# The farthest phosphorus atom under a mask edge

## Problem

A silicon channel of width $W$ = 10 nm occupies $0<y<W$, $z>0$ and is unbounded along $x$. A mask covers the surface $z=0$ for $x>0$. At time zero, phosphorus atoms lie on the open surface $x<0$ as a Poisson population with mean dose $Q$ = 10¹⁴ cm⁻². The drive-in lasts $t$ = 90 s.

In the model the atoms diffuse independently with a constant, isotropic diffusivity, assumed to be $D$ = 10⁻¹⁵ cm²/s. The surface and side walls reflect them, and no atom is added or lost. A uniform acceptor background, assumed to be $N_B$ = 10¹⁸ cm⁻³, defines the junction without affecting the motion. All numerical results belong to this model.

(a) Derive the distribution of $X$, the largest $x$ coordinate of any phosphorus atom.

(b) Find its median and its quantiles at probabilities 1/10 and 9/10.

(c) Find the probability that an atom lies beyond the junction of the mean profile at the surface.

(d) Find the probability that an atom lies beyond $d$ = 15 nm, and the longest drive-in that keeps this probability at or below $\varepsilon$ = 10⁻⁶.

## Solution

### (a) The distribution

**The mean profile is a sum of single-atom probabilities.** Put $\ell=\sqrt{Dt}$ and $u=x/(2\ell)$. An atom's displacement $s$ along $x$ has the density

$$g(s)=\frac{e^{-s^2/4\ell^2}}{2\sqrt{\pi}\,\ell}.$$

Reflection at the surface gives the depth density $2g(z)$, and the reflecting side walls keep the mean profile uniform in $y$. Summing over starting points $x'$ gives

$$C(x,z)=2Q\,g(z)\int_{-\infty}^{0}g(x-x')\,dx'=\frac{Q}{2\sqrt{\pi}\,\ell}\,e^{-z^2/4\ell^2}\operatorname{erfc}u .$$

**Depth drops out of the count.** Since $2g(z)$ integrates to one over $z>0$, the mean number of atoms per unit channel length is $\lambda(x)=\tfrac12 QW\operatorname{erfc}u$. The mean number beyond $x$ is

$$M(x)=\int_x^\infty\lambda(\xi)\,d\xi=QW\ell\,\operatorname{ierfc}u ,$$

where the factor 2 in $dx=2\ell\,du$ has cancelled the 1/2. Integration by parts gives

$$\operatorname{ierfc}u\equiv\int_u^\infty\operatorname{erfc}v\,dv=\frac{e^{-u^2}}{\sqrt{\pi}}-u\operatorname{erfc}u .$$

**Independence turns the mean into a probability.** Start with a finite window $-a<x'<0$. It holds a Poisson number of atoms with mean $N=QWa$, placed independently and uniformly. Each ends beyond $x$ with probability

$$p=\frac1a\int_{-a}^{0}dx'\int_x^\infty g(\xi-x')\,d\xi .$$

The probability that none does is

$$\sum_{n=0}^{\infty}e^{-N}\frac{N^n}{n!}(1-p)^n=e^{-Np}.$$

As $a\to\infty$, $Np\to M(x)$. Having no atom beyond $x$ is the event $X\le x$, so

$$\boxed{P(X\le x)=e^{-M(x)},\qquad M(x)=QW\sqrt{Dt}\,\operatorname{ierfc}\frac{x}{2\sqrt{Dt}}}$$

**A fixed atom count gives the same limit.** If the window holds precisely $N$ independently placed atoms, the probability is $(1-p)^N$. This also tends to $e^{-M}$ when $N\to\infty$ with $Np\to M$.

### (b) Median and spread

**One pure number sets the shape in $u$.** With $D$ = 0.100 nm²/s and $Q$ = 1 nm⁻², the length is $\ell$ = 3 nm, and

$A\equiv QW\ell$ = (1 nm⁻²)(10 nm)(3 nm) = 30.

**Negative $X$ means that no atom is under the mask.** The mean number there is $M(0)=A/\sqrt{\pi}$ = 16.9, so this event has probability $e^{-M(0)}$ = 4.5 × 10⁻⁸.

**A quantile is a prescribed mean count.** The quantile at probability $q$ solves $A\operatorname{ierfc}u=-\ln q$. The root is unique because $\operatorname{ierfc}u$ falls monotonically from infinity to zero.

| $q$ | $M$ | $u$ | $x=2\ell u$ (nm) |
|---|---|---|---|
| 1/10 | $\ln 10$ | 0.860 | 5.16 |
| 1/2 | $\ln 2$ | 1.23 | 7.41 |
| 9/10 | $\ln(10/9)$ | 1.72 | 10.3 |

The upper quantile lies 2.90 nm above the median and the lower one 2.25 nm below it. The spread is thus larger on the side that leads into the channel.

### (c) Atoms beyond the junction

**The junction is fixed by a concentration.** Its surface position $x_j$ obeys $C(x_j,0)=N_B$. The prefactor $Q/(2\sqrt{\pi}\,\ell)$ is 9.40 × 10¹⁹ cm⁻³, so $\operatorname{erfc}u_j$ = 0.0106. This gives $u_j$ = 1.81 and $x_j$ = 10.8 nm. There $M(x_j)$ = 0.0717, and

$P(X>x_j)=1-e^{-M(x_j)}$ = 0.0692.

**The farthest atom is fixed by a count.** The width is absent from $C$, but $M$ is proportional to it. Widening the channel therefore leaves $x_j$ in place and moves every quantile of $X$ forward. At the width $W\ln 2/M(x_j)$ = 96.6 nm, half of all channels have an atom beyond $x_j$.

### (d) The far tail and the allowed time

**The tail probability follows from the same count.** At $x=d$, $u$ = 2.50 and $\operatorname{ierfc}u$ = 7.18 × 10⁻⁵. Multiplying by $A$ gives $M(d)$ = 0.00215, so $P(X>d)=1-e^{-M(d)}$ = 0.00215.

**Time enters both the prefactor and the argument.** Differentiating at fixed $x$ gives

$$\frac{\partial M}{\partial\ell}=QW\left(\operatorname{ierfc}u+u\operatorname{erfc}u\right)=\frac{QW}{\sqrt{\pi}}\,e^{-u^2}>0 .$$

The probability of passing $d$ therefore rises with time, and the longest allowed drive-in follows from the single root of

$$QW\ell_{\max}\operatorname{ierfc}\frac{d}{2\ell_{\max}}=-\ln(1-\varepsilon).$$

The root is $\ell_{\max}$ = 2.09 nm, so

$t_{\max}=\ell_{\max}^2/D$ = 4.35 nm² / (0.100 nm²/s) = **43.5 s**.

Shortening the drive-in by a factor of 2.07 lowers the probability of an atom beyond $d$ by a factor of 2200.

The probability of an atom beyond $x$ stays close to one near the mask edge and then falls ever more steeply, so a shorter drive-in gains most in the far tail. The figure shows $P(X>x)=1-e^{-M(x)}$ on a logarithmic axis for $t$ = 90 s and $t_{\max}$ = 43.5 s, with $Q$, $W$ and $D$ unchanged. The curve for the full drive-in is still at 0.0692 at its junction $x_j$ and at 0.00215 at $d$, where the curve for $t_{\max}$ has come down to $\varepsilon$.

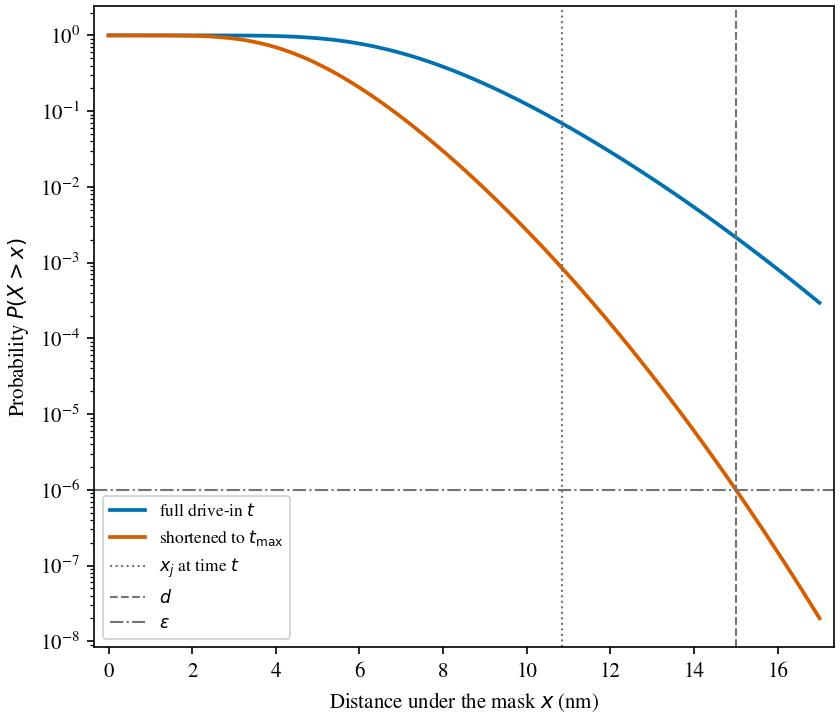

